# How many multiplets of total spin $S$ do $N$ spins $s$ contain, and what happens for large $N$?

I want to diagonalise an isotropic spin Hamiltonian for an Fe₁₀ wheel, which I treat as ten spins $s=5/2$, so I need to know how often each total spin $S$ occurs. Coupling the spins one at a time gives me numbers but no formula. Is there a closed expression for arbitrary $N$ and $s$?

I would also like the large-$N$ form. I am tempted to take the Gaussian distribution of the total $z$ component and differentiate it. But the multiplicity is a small difference of two large numbers, so an error in either could swamp it. How is the limit taken properly?

---

## Answer

The multiplicity is a difference of two counts of product states, and each count is a coefficient of a polynomial. For the limit, we write the difference as a single integral first and let $N$ grow afterwards, so that no two approximate numbers are ever subtracted.

### Premises and notation

1. There are $N\ge 2$ distinguishable spins, all with the same quantum number $s\in\{\tfrac12,1,\tfrac32,\dots\}$. Each has $d=2s+1$ states, and the state space is the full tensor product, of dimension $d^N$. We set $\hbar=1$.
2. The total spin is $\hat{\mathbf S}=\sum_i\hat{\mathbf s}_i$. We use the decomposition theorem of angular momentum: a finite-dimensional space carrying three Hermitian operators with the angular momentum commutation rules is a direct sum of multiplets. A multiplet of spin $S$ has $\hat{\mathbf S}^2=S(S+1)$ and contains one state for each eigenvalue $M=-S,-S+1,\dots,S$ of $\hat S_z$.
3. "Large $N$" means $N\to\infty$ at fixed $s$. Constants hidden in the symbol $O(\cdot)$ may depend on $s$.

Let $n(S)$ be the number of **multiplets** of spin $S$, so that $(2S+1)\,n(S)$ states have this total spin. Let $W(M)$ be the number of linearly independent **states** with $\hat S_z=M$. We abbreviate

$$\sigma^2=\frac{s(s+1)}{3}=\frac{d^2-1}{12},\qquad v=N\sigma^2,\qquad J=S+\tfrac12,\qquad x=\frac{J}{\sqrt v}.$$

### Step 1: From states to multiplets

The product states $|m_1,\dots,m_N\rangle$, with each $m_i$ running from $-s$ to $s$ in unit steps, form a basis. Each is an eigenstate of $\hat S_z$ with $M=\sum_i m_i$. Hence $W(M)$ is the number of lists $(m_1,\dots,m_N)$ whose sum is $M$, and $W(M)=0$ for $|M|>Ns$.

Every $M$ differs from $Ns$ by an integer. The top state of a multiplet has $M=S$, so the same holds for every $S$. The values to consider are therefore $S=S_0,S_0+1,\dots,Ns$, where $S_0=0$ if $Ns$ is an integer and $S_0=\tfrac12$ otherwise.

Now count the same eigenspace of $\hat S_z$ in a basis of multiplets. By premise 2, a multiplet contributes one state if $S\ge|M|$ and none if $S<|M|$. The dimension of a space does not depend on the basis, so

$$W(M)=\sum_{S\ge|M|}n(S).\tag{1}$$

Write this for $M=S$ and for $M=S+1$, with $S\ge0$. The two sums differ by the single term $n(S)$, which gives

$$\boxed{\,n(S)=W(S)-W(S+1).\,}\tag{2}$$

### Step 2: Counting the product states

Measure each projection downwards from its largest value by setting $a_i=s-m_i$. Then $a_i\in\{0,1,\dots,d-1\}$, and the condition $\sum_i m_i=M$ becomes

$$\sum_i a_i=K,\qquad K=Ns-M.$$

Here $K$ is a non-negative integer for integer and half-integer spins alike. When the product of $N$ factors $1+z+\dots+z^{d-1}$ is multiplied out, each list $(a_1,\dots,a_N)$ contributes one term $z^{a_1+\dots+a_N}$. So $W(M)$ is the coefficient of $z^K$ in

$$G(z)=\left(1+z+\dots+z^{d-1}\right)^N=\frac{(1-z^d)^N}{(1-z)^N},\tag{3}$$

where the second form follows by summing the geometric series.

The numerator is expanded by the binomial theorem. The reciprocal of the denominator is expanded, for $|z|<1$, by differentiating $1/(1-z)=\sum_j z^j$ a total of $N-1$ times and dividing by $(N-1)!$. The two expansions are

$$(1-z^d)^N=\sum_{k=0}^{N}(-1)^k\binom Nk z^{kd},\qquad \frac1{(1-z)^N}=\sum_{j=0}^{\infty}\binom{j+N-1}{N-1}z^j.$$

A term $z^K$ in their product needs $j=K-kd$. Since $j\ge0$, the index $k$ cannot exceed the integer part $\lfloor K/d\rfloor$, and this limit is below $N$ because $K\le 2Ns<Nd$. For $|M|\le Ns$ we obtain

$$\boxed{\,W(M)=\sum_{k=0}^{\lfloor (Ns-M)/(2s+1)\rfloor}(-1)^k\binom Nk\binom{Ns-M-k(2s+1)+N-1}{N-1}.\,}\tag{4}$$

The upper limit is part of the formula. Suppose the second binomial coefficient were continued to negative upper arguments as a polynomial and the sum were run up to $k=N$. The sum would then be, up to a sign, the $N$th finite difference of a polynomial of degree $N-1$ in $k$, which is zero for every $M$.

### Step 3: A single sum for the multiplicity

Put $K=Ns-S$. Then $W(S)$ is the coefficient of $z^K$ in $G(z)$. Likewise $W(S+1)$ is the coefficient of $z^{K-1}$ in $G(z)$, which is the coefficient of $z^K$ in $zG(z)$. By (2), $n(S)$ is the coefficient of $z^K$ in

$$(1-z)\,G(z)=\frac{(1-z^d)^N}{(1-z)^{N-1}}.$$

This is (3) with one power fewer in the denominator. Since $N-1\ge1$, the expansion of Step 2 applies again and gives, for $S_0\le S\le Ns$,

$$n(S)=\sum_{k=0}^{\lfloor (Ns-S)/d\rfloor}(-1)^k\binom Nk\binom{Ns-S-kd+N-2}{N-2}.\tag{5}$$

For $K=0$ and $K=1$ the sum consists of the term $k=0$, because $d\ge2$. Thus $n(Ns)=1$ and $n(Ns-1)=N-1$.

The multiplicities obey three sum rules:

$$\sum_S n(S)=W(S_0),\qquad \sum_S(2S+1)\,n(S)=d^N,\qquad \sum_S(2S+1)\,S(S+1)\,n(S)=3v\,d^N.\tag{6}$$

The first is (1) at $M=S_0$. The second counts all states. The third is the trace of $\hat{\mathbf S}^2$, taken on the left in the multiplet basis and on the right in the product basis. In the product basis each of the $N$ terms $\hat{\mathbf s}_i^2$ contributes $s(s+1)d^N$, while the terms $\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j$ with $i\ne j$ contribute nothing, since every component of a single spin is traceless.

### Step 4: The multiplicity as one integral

Define the normalised single-spin sum

$$\varphi(\theta)=\frac1d\sum_{m=-s}^{s}e^{im\theta}=\frac{\sin(d\theta/2)}{d\,\sin(\theta/2)}.\tag{7}$$

The closed form is again a geometric series. The function is real and even, and $\varphi(0)=1$. Multiplying out its $N$th power as in Step 2 gives

$$d^N\varphi(\theta)^N=\sum_{M'}W(M')\,e^{iM'\theta}.$$

Multiply by $e^{-iM\theta}$ and integrate from $-\pi$ to $\pi$. The difference $M'-M$ is an integer even when $M$ and $M'$ are half-integers, so all terms with $M'\ne M$ integrate to zero. Because $\varphi$ is even, the sine part of $e^{-iM\theta}$ drops out as well, leaving

$$W(M)=\frac{d^N}{2\pi}\int_{-\pi}^{\pi}\varphi(\theta)^N\cos(M\theta)\,d\theta.\tag{8}$$

Now take the difference (2) under the integral sign. The identity

$$\cos(S\theta)-\cos\big((S+1)\theta\big)=2\sin(\theta/2)\,\sin\!\big((S+\tfrac12)\theta\big)$$

turns it into

$$n(S)=\frac{d^N}{\pi}\int_{-\pi}^{\pi}\varphi(\theta)^N\,\sin(\theta/2)\,\sin(J\theta)\,d\theta.\tag{9}$$

No approximation has been made so far. The cancellation between $W(S)$ and $W(S+1)$ is now contained in the two sine factors, and $S$ enters through the combination $J=S+\tfrac12$.

Substituting $\theta=t/\sqrt v$, so that $J\theta=xt$, brings (9) to the form

$$n(S)=\frac{d^N}{2\pi v}\int_{-\infty}^{\infty}f_N(t)\,\sin(xt)\,dt,\tag{10}$$

where

$$f_N(t)=2\sqrt v\,\sin\!\Big(\frac{t}{2\sqrt v}\Big)\,\varphi\Big(\frac t{\sqrt v}\Big)^{N}\quad\text{for }|t|\le\pi\sqrt v,$$

and $f_N(t)=0$ outside this interval. The function $f_N$ does not depend on $S$, so one limit will serve for all multiplicities.

### Step 5: The limit of the integrand

**Pointwise limit.** Apply the series $\ln(\sin y/y)=-y^2/6-y^4/180+O(y^6)$ to the numerator and the denominator of (7). Near $\theta=0$ this gives

$$\ln\varphi(\theta)=-\frac{d^2-1}{24}\,\theta^2-\frac{d^4-1}{2880}\,\theta^4+O(\theta^6).$$

Multiply by $N$, insert $\theta=t/\sqrt v$, and use $N(d^2-1)=12v$ together with $d^4-1=(d^2-1)(d^2+1)$:

$$N\ln\varphi\Big(\frac t{\sqrt v}\Big)=-\frac{t^2}{2}-\frac{(d^2+1)\,t^4}{240\,v}+O\Big(\frac{t^6}{v^2}\Big).\tag{11}$$

The sine factor has the expansion

$$2\sqrt v\,\sin\!\Big(\frac t{2\sqrt v}\Big)=t\left[1-\frac{t^2}{24\,v}+O\Big(\frac{t^4}{v^2}\Big)\right].\tag{12}$$

Since $v$ grows in proportion to $N$, at each fixed $t$ we have

$$f_N(t)\to f(t)=t\,e^{-t^2/2}.$$

**A bound independent of $N$.** To carry this limit through the integral we need control of $\varphi$ on the whole interval $|\theta|\le\pi$. As $\varphi$ is real, its square equals its squared modulus:

$$\varphi(\theta)^2=\frac1{d^2}\sum_{m,m'}\cos\big((m-m')\theta\big).$$

Of the $d^2$ ordered pairs $(m,m')$, there are $2(d-1)$ with $|m-m'|=1$. Keeping their cosines and replacing every other cosine by $1$ gives

$$\varphi(\theta)^2\le1-\frac{2(d-1)}{d^2}\,(1-\cos\theta).$$

The sine is concave on $[0,\pi/2]$, so $|\sin(\theta/2)|\ge|\theta|/\pi$ for $|\theta|\le\pi$. Hence $1-\cos\theta=2\sin^2(\theta/2)\ge2\theta^2/\pi^2$. Using $1-y\le e^{-y}$ and taking the square root, we find

$$|\varphi(\theta)|\le e^{-b\theta^2},\qquad b=\frac{2(d-1)}{\pi^2d^2}>0.$$

With $|\sin y|\le|y|$ and $N/v=1/\sigma^2$, it follows for all $t$ and all $N$ that

$$|f_N(t)|\le|t|\,e^{-bt^2/\sigma^2}.\tag{13}$$

The right-hand side does not depend on $N$, and it stays integrable when multiplied by any power of $|t|$. The dominated convergence theorem therefore applies and yields

$$\varepsilon_N=\int_{-\infty}^{\infty}|t|\,\big|f_N(t)-f(t)\big|\,dt\;\to\;0.\tag{14}$$

### Step 6: The Gaussian limit

Start from the Fourier transform of a Gaussian,

$$\int_{-\infty}^{\infty}e^{-t^2/2}\cos(xt)\,dt=\sqrt{2\pi}\,e^{-x^2/2}.$$

The Gaussian decay permits differentiation under the integral sign, and applying $-\partial/\partial x$ gives

$$\int_{-\infty}^{\infty}t\,e^{-t^2/2}\sin(xt)\,dt=\sqrt{2\pi}\,x\,e^{-x^2/2}.\tag{15}$$

Replacing $f_N$ by $f$ in (10) thus produces $d^N x\,e^{-x^2/2}/(\sqrt{2\pi}\,v)$. Call this $n_G(S)$. In the original variables,

$$\boxed{\,n_G(S)=(2s+1)^N\,\frac{S+\frac12}{\sqrt{2\pi v^3}}\,\exp\!\left[-\frac{(S+\frac12)^2}{2v}\right],\qquad v=\frac{Ns(s+1)}{3}.\,}\tag{16}$$

It remains to bound the error **relative** to $n_G$, which is the point of your question. Because $|\sin(xt)|\le x|t|$, equations (10) and (14) give

$$|n(S)-n_G(S)|\le\frac{d^N}{2\pi v}\,x\,\varepsilon_N.$$

This bound carries the same factor $x$ as $n_G$ itself. The factor cancels on division:

$$\left|\frac{n(S)}{n_G(S)}-1\right|\le\frac{\varepsilon_N}{\sqrt{2\pi}}\,e^{x^2/2}.\tag{17}$$

So for any fixed number $X$, the ratio $n(S)/n_G(S)$ tends to $1$ **uniformly** for all allowed $S$ with $S+\tfrac12\le X\sqrt v$. This range includes the smallest spin $S_0$, where the cancellation in (2) is strongest in the limiting form. It does not include $S=Ns$, for which $x$ grows like $\sqrt N$.

The same substitution and the same bound on $\varphi$, applied to (8), show that at bounded $M/\sqrt v$ the count $W(M)$ is asymptotic to

$$W_G(M)=\frac{d^N}{\sqrt{2\pi v}}\,e^{-M^2/(2v)}.$$

Comparison with (16) shows that $n_G(S)=-W_G'(S+\tfrac12)$. Your shortcut therefore gives the right limit, with the derivative taken at the midpoint between $S$ and $S+1$, and (17) is its justification.

### Step 7: The first correction

Keeping the terms of order $1/v$ in (11) and (12), we have

$$f_N(t)=t\,e^{-t^2/2}\left[1-\frac{t^2}{24\,v}-\frac{(d^2+1)\,t^4}{240\,v}\right]+r_N(t).$$

For $|t|\le v^{1/8}$, both $t/\sqrt v$ and $t^4/v$ tend to zero uniformly. Taylor's theorem then bounds the remainder $|r_N|$ by a constant times $v^{-2}\,(|t|^5+|t|^9)\,e^{-t^2/2}$. For $|t|>v^{1/8}$, the bound (13) shows that $|r_N|$ is at most a polynomial times a Gaussian, and the integral over this region falls faster than any power of $v$. Together these give $\int|t|\,|r_N|\,dt=O(N^{-2})$. By the argument that led to (17), the remainder changes $n(S)$ by a relative amount $O(N^{-2})$ at bounded $x$.

Each application of $-\partial^2/\partial x^2$ to (15) inserts a factor $t^2$ in the integrand:

$$\int_{-\infty}^{\infty}t^3e^{-t^2/2}\sin(xt)\,dt=\sqrt{2\pi}\,x\,(3-x^2)\,e^{-x^2/2},$$

$$\int_{-\infty}^{\infty}t^5e^{-t^2/2}\sin(xt)\,dt=\sqrt{2\pi}\,x\,(15-10x^2+x^4)\,e^{-x^2/2}.$$

Inserting these in (10) gives $n(S)=n_1(S)+n_G(S)\,O(N^{-2})$ at bounded $x$, with

$$n_1(S)=n_G(S)\left[1-\frac{3-x^2}{24\,v}-\frac{(d^2+1)(15-10x^2+x^4)}{240\,v}\right].\tag{18}$$

The relative error of the Gaussian form is thus of order $1/N$ in this range.

### Consequences

**Singlets.** For integer $Ns$, put $S=0$, so that $x^2=1/(4v)$. Equation (16) shows that $n(0)/d^N$ is asymptotic to $1/(2\sqrt{2\pi v^3})$ and so falls like $N^{-3/2}$. Equation (18) gives

$$\frac{n(0)}{n_G(0)}=1-\frac{d^2+3}{16\,v}+O(N^{-2}).\tag{19}$$

**The most frequent spin.** As a function of $J$, $n_G$ is proportional to $J\,e^{-J^2/(2v)}$, whose derivative vanishes at $J=\sqrt v$. The number of states, $(2S+1)\,n_G$, is proportional to $J^2e^{-J^2/(2v)}$ and peaks at $J=\sqrt{2v}$. Both positions grow like $\sqrt N$ and lie within the range covered by (17).

**Matrix sizes.** The states with $\hat S_z=S$ that are annihilated by the raising operator $\hat S_+$ are the top states of the multiplets of spin $S$. They form a space of dimension $n(S)$. An isotropic Hamiltonian commutes with $\hat S_z$ and $\hat S_+$, so it maps this space into itself. It also commutes with $\hat S_-$, so each eigenvalue found there is shared by all $2S+1$ members of a multiplet. The whole spectrum therefore follows from one $n(S)\times n(S)$ matrix for each $S$.

### Numerical illustration: the Fe₁₀ wheel

Take the wheel as you specify it, with $N=10$ spins $s=5/2$. Neither the ring geometry nor the exchange constants enter the count. Here $d=6$, the total spin runs from $0$ to $25$, and the state space has dimension 6.05 × 10⁷. The variance parameter $v$ is 29.17, and $\sqrt v$ is 5.40.

For the singlets, $K=25$ and the sum (5) ends at $k=4$:

$$n(0)=\binom{33}{8}-\binom{10}{1}\binom{27}{8}+\binom{10}{2}\binom{21}{8}-\binom{10}{3}\binom{15}{8}+\binom{10}{4}\binom{9}{8}.$$

The terms add up as 1.39 × 10⁷ − 2.22 × 10⁷ + 9.16 × 10⁶ − 772200 + 1890 = **70146**. The same number is the difference of the first two values of $W$ in the table, which lists $W$ from (4), $n$ from (5), $n_G$ from (16), and the relative deviations of $n_G$ and of the corrected form (18).

| $S$ | $W(S)$ | $n(S)$ | $n_G(S)$ | $n_G/n-1$ (%) | $n_1/n-1$ (%) |
|---:|---:|---:|---:|---:|---:|
| 0 | 4.40 × 10⁶ | 70146 | 76243 | 8.7 | -0.34 |
| 1 | 4.33 × 10⁶ | 204050 | 221020 | 8.3 | -0.29 |
| 2 | 4.12 × 10⁶ | 319725 | 343954 | 7.6 | -0.19 |
| 4 | 3.39 × 10⁶ | 463155 | 487015 | 5.2 | 0.06 |
| 5 | 2.93 × 10⁶ | 484155 | 501467 | 3.6 | 0.16 |
| 6 | 2.45 × 10⁶ | 473670 | 482450 | 1.9 | 0.22 |
| 10 | 831204 | 254639 | 242921 | -4.6 | -0.20 |
| 15 | 85228 | 38808 | 38615 | -0.5 | -0.01 |
| 20 | 2002 | 1287 | 2334 | 81.3 | 9.03 |

The full set of multiplicities satisfies the three sum rules (6). In particular, there are 4.40 × 10⁶ multiplets in all, equal to $W(0)$.

For $S$ from $0$ to $15$, where $x$ is at most 2.87, the Gaussian form deviates from $n(S)$ by at most 8.7 %, and the corrected form by at most 0.63 %. For the singlets, (19) predicts a ratio $n(0)/n_G(0)$ of 0.916, and the count gives 0.920. At the top spin $S=25$, $x$ has grown to 4.72, and (16) gives 56 in place of $n(25)=1$, so the top of the range has to be taken from (5).

The Gaussian form peaks where $S$ equals $\sqrt v-\tfrac12$, which is 4.9, and the largest multiplicity is indeed that of $S=5$. With spin-rotation symmetry alone, the largest of the $n(S)\times n(S)$ matrices therefore has dimension **484155**, compared with 4.40 × 10⁶ for the $M=0$ block obtained from $\hat S_z$ alone.

The plot below shows the exact multiplicities (5) for $N=10$ spins $s=5/2$ as points, with the Gaussian form (16) and the corrected form (18) drawn as continuous functions of $S$. The Gaussian form, whose peak is marked by the vertical line, lies slightly too high at small $S$ and around the maximum, and slightly too low on the falling flank. The corrected form follows the points closely; the large relative errors near the top spin are invisible on this linear scale, because so few multiplets lie there.

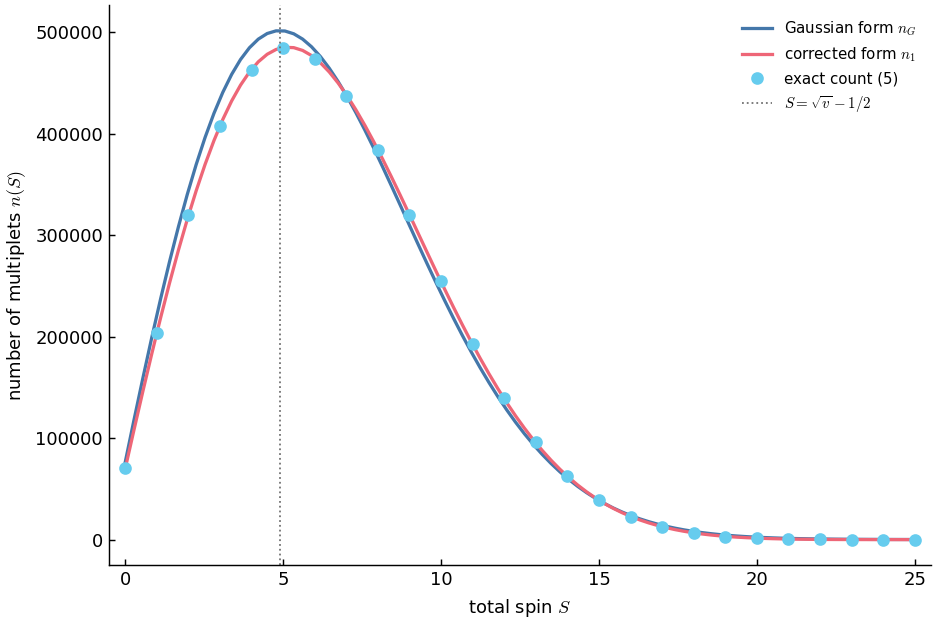

